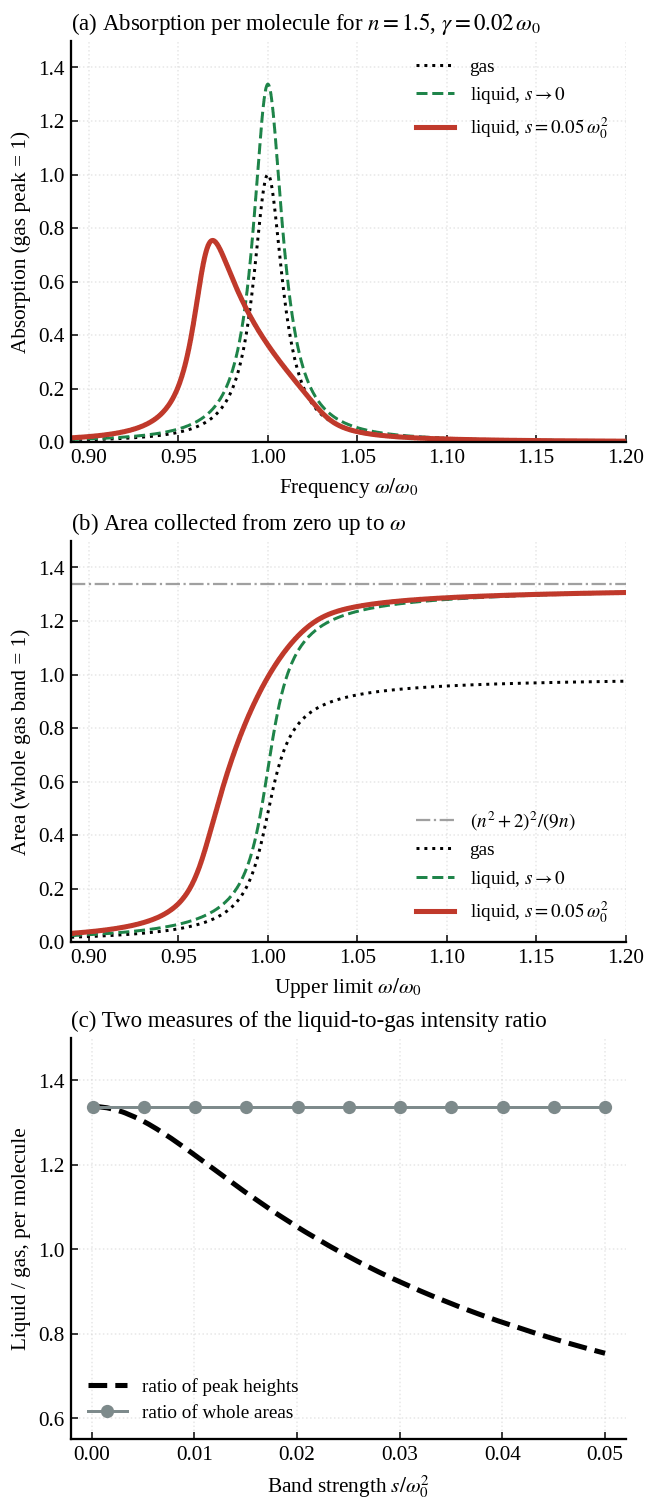

The curves come from a model liquid: identical damped oscillators of frequency $\omega_0$ and damping $\gamma$, coupled through the Lorentz local field in a background of constant refractive index $n$. The band strength $s$ is proportional to the number density.

**1. The red band in panel (a) peaks below the gas band. Does a molecule in this liquid absorb less?**

No, it absorbs more. In panel (b), read the red and dotted curves at the right edge and divide. Both still lack a small and nearly equal fraction of their area, so the quotient already lies close to the dash-dotted level,

$$\frac{(n^2+2)^2}{9n}=\frac{4.25^2}{13.5}=1.338 .$$

Two effects make up this number. The polarized surroundings strengthen the field on each molecule by $(n^2+2)/3$, which doubles the absorbed power. For the same field amplitude, however, the light in the liquid carries $n$ times the flux, so part of the gain is divided away.

**2. In panel (c), find the band strength at which the dashed curve passes through 1. What has happened to the band there?**

Liquid and gas now have equal peak heights, so a comparison of maxima would report no solvent effect. The grey points at the same $s$ still give the full area ratio. Area divided by height is an effective width, and it must therefore be about 1.34 times that of the gas. At the right end of the panel the same division gives $1.34/0.75\approx1.8$. The peak falls because the band spreads, with no loss of total absorption.

**3. The damping $\gamma$ is the same in all curves. Where does the extra width come from?**

It comes from the coupling between the oscillators. Their dipole fields soften the transverse vibration and stiffen the longitudinal one:

$$\omega_T^2=\omega_0^2-\frac{s(n^2+2)}{3},\qquad \omega_L^2=\omega_0^2+\frac{2s(n^2+2)}{3n^2}.$$

For the red curve, $\omega_T=0.964\,\omega_0$ and $\omega_L=1.031\,\omega_0$. Mark both in panel (a). The first lies on the steep rise, just below the maximum; the second lies where the long descent bends into the weak tail.

Without damping, the permittivity would be negative between these frequencies. A wave cannot propagate there: its amplitude decays even though nothing is dissipated, and the light is reflected. With damping, this interval becomes the broad shoulder of the red band. Its width, $0.067\,\omega_0$, exceeds $\gamma=0.02\,\omega_0$ more than threefold.

For small $s$ the splitting is about $1.34\,s/\omega_0$, which equals $\gamma$ at $s\approx0.015\,\omega_0^2$. By that point in panel (c), the dashed curve has clearly left the grey line. Well to the left of it, damping hides the splitting, and height and area give the same ratio.

**4. The coupling shifts the band, skews it and broadens it. Why does the area per molecule stay fixed?**

Because the area is determined by the response far above the resonance, where the coupling no longer matters. Write the complex refractive index as $N=\eta+i\kappa$; the absorption plotted is proportional to $\omega\kappa$ per molecule. A causal response makes $N$ analytic in the upper half of the complex frequency plane, which ties the integral over $\kappa$ to the way $N$ approaches $n$ at high frequency:

$$N-n\to-\frac{S}{2n\omega^2}\quad\Rightarrow\quad\int_0^\infty\omega\kappa\,d\omega=\frac{\pi S}{4n},\qquad S=\frac{s(n^2+2)^2}{3}.$$

At such frequencies an oscillator responds through its inertia alone. Restoring force and damping enter only in higher orders of $1/\omega$. The coupling between the oscillators acts as a change of restoring force, from $\omega_0^2$ to $\omega_T^2$, so it can move absorption along the frequency axis but cannot alter the total. Since $S$ is proportional to $s$, dividing by the number density removes the band strength altogether, and the grey points lie on a level line.

Panel (b) shows this redistribution. At $\omega=\omega_0$ the red curve is far ahead of the green one, yet the two merge on the right. The same argument makes a prediction: a larger $\gamma$ in the liquid alone would lower the dashed curve in panel (c) and leave every grey point in place. A change in the molecule's own oscillator strength, or in $n$, would move them.